# Upper temperature of an inhibitor set by desorption during the purge

**The statement under comment.** Inhibitor molecules desorb by first order with energy $E>0$ and prefactor $\nu$. The fraction lost during an exposure-free time $t$ stays at or below $f$, with $0<f<1$, if and only if

$$T\le T_{\max}=\frac{E}{k_B\ln\!\left(\dfrac{\nu t}{\Lambda}\right)},\qquad \Lambda=-\ln(1-f),\qquad \frac{\nu t}{\Lambda}>1 .$$

Here $E$ is an energy per molecule, $T$ is the absolute temperature, and $\nu$ is a rate, so that $\nu t$ is a pure number.

## Comments on the terms

**At "lost fraction".** Let $\theta(t)$ be the inhibitor coverage and $\theta_0>0$ its value when the inhibitor dose ends. The lost fraction is

$$X=\frac{\theta_0-\theta(t)}{\theta_0}=1-\frac{\theta(t)}{\theta_0}.$$

It refers to the molecules present at the start, not to the number of surface sites. A half-filled layer and a full one therefore have the same $X$ if each keeps the same share of its molecules.

**At "exposure-free time".** During $t$ no inhibitor arrives from the gas, and desorbed molecules do not return. The clock starts when the inhibitor dose ends and stops when the surviving layer is judged.

## First derivation: rate equation and inversion

**At "first order".** Each adsorbed molecule has the same desorption rate constant $k$, whatever the coverage. The balance for the layer is

$$\frac{d\theta}{dt}=-k\theta,\qquad k=\nu e^{-E/(k_BT)} .$$

At constant temperature $k$ is constant, and

$$\frac{d}{dt}\left(\theta e^{kt}\right)=e^{kt}\left(\frac{d\theta}{dt}+k\theta\right)=0 .$$

Hence $\theta e^{kt}$ keeps its initial value $\theta_0$, which gives

$$\theta(t)=\theta_0e^{-kt},\qquad X=1-e^{-kt}.$$

**At "therefore the rate must be small enough".** The requirement $X\le f$ is the same as $e^{-kt}\ge 1-f$. Both sides are positive and the logarithm is increasing, so $-kt\ge\ln(1-f)$. Multiplication by $-1$ reverses the sign:

$$kt\le-\ln(1-f)=\Lambda .$$

Since $0<1-f<1$, the number $\Lambda$ is positive.

**At "solving for the temperature".** Insert $k$ and divide by $\nu t>0$:

$$e^{-E/(k_BT)}\le\frac{\Lambda}{\nu t}.$$

Take the logarithm and multiply by $-1$:

$$\frac{E}{k_BT}\ge\ln\frac{\nu t}{\Lambda}.$$

The next step needs the sign of the right-hand side. If $\nu t/\Lambda>1$, the logarithm is positive. Multiplying by $T>0$ and dividing by the logarithm then keeps the direction of the inequality and yields $T\le T_{\max}$. Every step can be reversed, so the bound is both necessary and sufficient.

**At "logarithm argument above one".** If $\nu t/\Lambda\le1$, the right-hand side is zero or negative while the left-hand side is positive. Every positive temperature then meets the requirement, and there is no upper limit. The reason is visible in $X$: because $k<\nu$ at every finite temperature, the loss stays below $1-e^{-\nu t}$, which in this case is at most $f$.

## Second derivation: the largest energy among random attempts

**At "prefactor".** This route follows one molecule and uses no rate equation. The molecule makes escape attempts at random times, as a Poisson process of rate $\nu$. The number $N$ of attempts in the time $t$ has the distribution

$$P(N=n)=e^{-m}\frac{m^n}{n!},\qquad m=\nu t .$$

Attempt number $i$ carries an energy $x_i k_BT$. The numbers $x_i$ are independent of each other and of $N$, with density $e^{-x}$ for $x\ge0$. Thus

$$P(x_i>y)=\int_y^\infty e^{-x}\,dx=e^{-y},\qquad y\ge0 .$$

The molecule leaves at the first attempt whose energy exceeds $E$. The sequence of attempts may be continued on paper after that moment, since this does not change whether an escape has occurred.

**At "probability of staying".** Let $M$ be the largest $x_i$ in the time $t$, with $M=0$ if there was no attempt. The molecule stays exactly when $M\le E/(k_BT)$. For $n$ attempts, all of them stay at or below $y$ with probability $(1-e^{-y})^n$. Averaging over $n$ gives

$$G(y)=P(M\le y)=e^{-m}\sum_{n=0}^{\infty}\frac{\left[m(1-e^{-y})\right]^n}{n!}=e^{-m}e^{m(1-e^{-y})}=\exp\!\left(-m e^{-y}\right).$$

The function $G$ contains no temperature. Temperature enters through the scaled barrier $E/(k_BT)$ at which $G$ is read.

**At "the limit is a quantile".** The expected lost fraction of a layer of such molecules is $1-G(E/(k_BT))$, so the requirement reads

$$G\!\left(\frac{E}{k_BT}\right)\ge1-f .$$

Because $G'(y)=m e^{-y}G(y)>0$, the function rises strictly from $G(0)=e^{-m}$ towards 1. If $e^{-m}<1-f$, there is one value $y_*>0$ with $G(y_*)=1-f$. It follows from

$$m e^{-y_*}=\Lambda\quad\Longrightarrow\quad y_*=\ln\frac{m}{\Lambda}=\ln\frac{\nu t}{\Lambda}.$$

The requirement becomes $E/(k_BT)\ge y_*$, which is $T\le E/(k_By_*)=T_{\max}$.

**At "argument above one", a second time.** The condition $e^{-m}<1-f$ is the same as $\nu t>\Lambda$. In the opposite case the probability of no attempt at all, $e^{-m}$, already reaches $1-f$. Enough molecules then stay whatever energy an attempt would carry.

## What each route assumes

**Shared premises.** The temperature is constant during $t$. All molecules have the same $E$ and $\nu$, and neither depends on temperature or coverage. Desorption is the one loss process, and nothing readsorbs.

**The rate-equation route.** It takes the first-order law and the Arrhenius form of $k$ as premises. It treats coverage as a continuous quantity and needs no picture of attempts: $\nu$ is a coefficient in $k$.

**The largest-energy route.** It takes Poisson attempts, independent energies and an exponential energy distribution as premises. First-order decay is then a result, because $G(E/(k_BT))=e^{-kt}$ with $k=\nu e^{-E/(k_BT)}$. The bound applies to the expected lost fraction; the loss in a single finite layer can fluctuate about it.

## Comments on use

**At "insert the numbers".** Take a model of an alcohol physisorbed on SiO$_2$, with an assumed desorption energy of 0.7 eV and an assumed prefactor of 10¹³ s$^{-1}$. The purge lasts 10 s, and the permitted lost fraction is 0.05. Then

- $\Lambda$ = 0.05129,
- $\ln(\nu t/\Lambda)$ = 35.21,
- $T_{\max}$ = 230.7 K.

A process at 400 K lies above this limit. At that temperature the model permits an exposure-free time of $\Lambda/k$ = 3.39 × 10⁻⁶ s, which is shorter than the purge. To keep the purge and the permitted loss at that temperature, with the same prefactor, the desorption energy would have to be at least $k_BT\ln(\nu t/\Lambda)$ = 1.21 eV.

**At "a shorter purge helps".** With $E$, $\nu$ and $f$ fixed, differentiation gives

$$\frac{dT_{\max}}{d\ln t}=-\frac{E}{k_B\left[\ln(\nu t/\Lambda)\right]^2}=-\frac{k_BT_{\max}^2}{E}.$$

The time acts through a logarithm, whereas $T_{\max}$ is proportional to $E$. In the model, a purge ten times shorter raises the limit from 230.7 K to 246.9 K, still below the process temperature.

The exposure-free time $t$ runs along a logarithmic axis in the plot of $T_{\max}$ for three desorption energies, with $\nu$ = 10¹³ s$^{-1}$ and $f$ = 0.05 held fixed. The limit for 0.7 eV falls below the process temperature of 400 K once $t$ exceeds 3.39 × 10⁻⁶ s. At the purge time of 10 s, only the highest of the three energies keeps the limit above the process temperature.

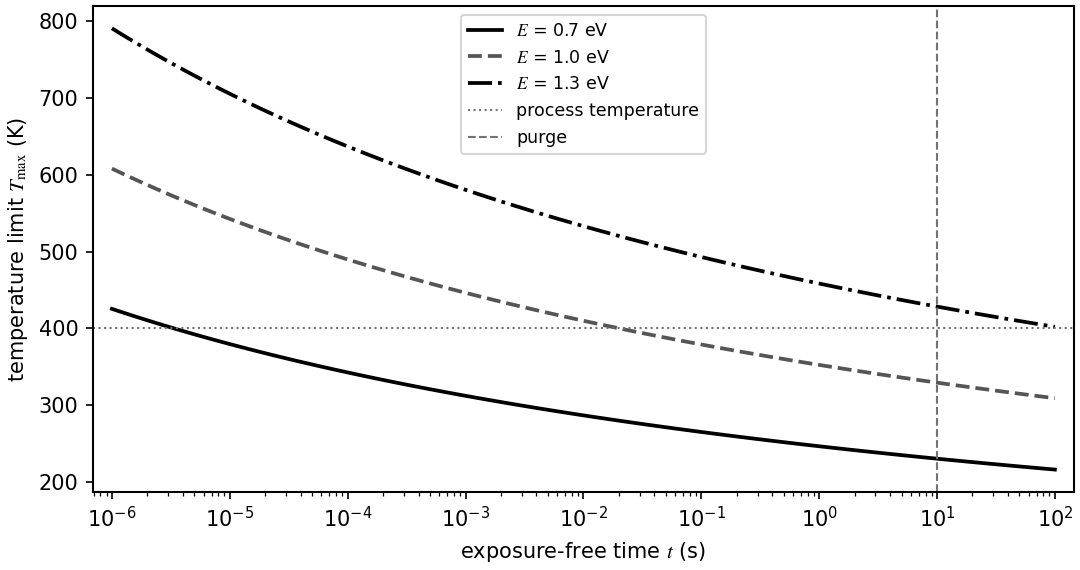

**At "for small $f$, replace $\Lambda$ by $f$".** The replacement errs on the safe side, because

$$\Lambda=\int_0^f\frac{du}{1-u}>\int_0^f du=f .$$

A smaller denominator inside the logarithm makes the logarithm larger and the calculated limit lower. In the model the limit drops by 0.17 K.

**At "several purges".** Suppose two exposure-free intervals $t_1$ and $t_2$ follow each other at the same temperature, without a new inhibitor dose and without other losses between them. The surviving fractions multiply:

$$e^{-kt_1}e^{-kt_2}=e^{-k(t_1+t_2)} .$$

The time in $T_{\max}$ is then the sum $t_1+t_2$. If a new dose restores the coverage to $\theta_0$ before the second interval, each interval is judged separately, and the longer one sets the lower limit.